A proton is a tiny magnet. In the molecule HD, hydrogen with one heavy nucleus, it pulls the two electrons slightly apart: one leans towards the proton, the other towards the deuteron. How far they lean is given by an angle $x$.

The simplest description gives each electron its own orbital and lets the two feel each other only on average. The lean then behaves like a stretched spring: twice the field, twice the angle. With the nuclei held a distance $R$ apart,

$$x \approx \frac{1.24\times10^{-7}\,B}{R_c-R},$$

where $B$ is the field in units of the real proton's and distances are in bohr (1 bohr is 0.053 nanometres). At $R_c=2.295$ bohr the spring goes slack. How close to that point can the formula be trusted?

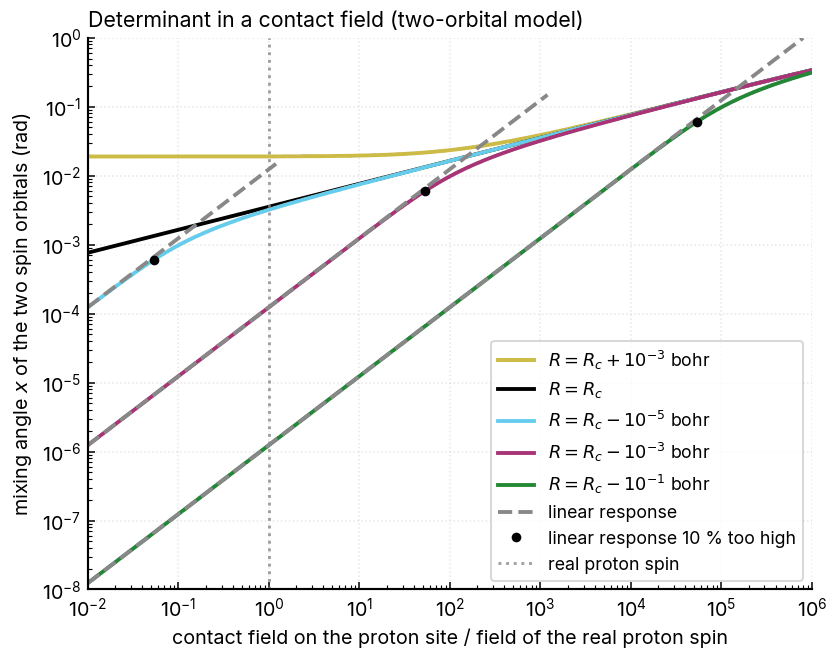

The dashed lines are the formula; the solid curves are the full answer of a model with two orbitals. Each black dot marks where the formula has become 10% too high.

Step from one dot to the next on the right. The distance to $R_c$ grows a hundredfold, the angle at the dot tenfold, and the permitted field a thousandfold. The reason is a second, stiffer part of the spring, whose pull grows as $x^3$. The ordinary part pulls as $(R_c-R)\,x$. The two keep the same ratio when $x^2$ grows in step with $R_c-R$, so the field limit grows as the power $3/2$:

$$B_{\max}=B_m\left(\frac{R_c-R}{10^{-3}\ \text{bohr}}\right)^{3/2}.$$

Here $B_m$ is the field at the dot on the magenta curve. Read it off the lower axis.

Now ask for the real proton, $B_{\max}=1$. Divide $10^{-3}$ bohr by $B_m^{2/3}$, and you get about $7\times10^{-5}$ bohr. That is roughly $4\times10^{-15}$ metres, about two proton diameters. The light blue curve lies inside this strip, and where it crosses the dotted line it has already left its dashed partner far behind.

On the black curve, exactly at $R_c$, only the stiffer part is left: a thousand times the field gives ten times the angle. Beyond $R_c$ the yellow curve levels off towards weak fields. There the electrons lean apart without any magnet, and the formula has nothing to start from.

So for a real proton the formula follows its model to within 10% from 0.1 bohr below $R_c$, the farthest case drawn, to within $7\times10^{-5}$ bohr of it. The model itself gives out much sooner. At 0.01 bohr below $R_c$ it puts the magnetic coupling between the two nuclei at about 5600 Hz; letting the electrons avoid each other properly gives about 95 Hz. The slack spring belongs to the simple description, not to the molecule.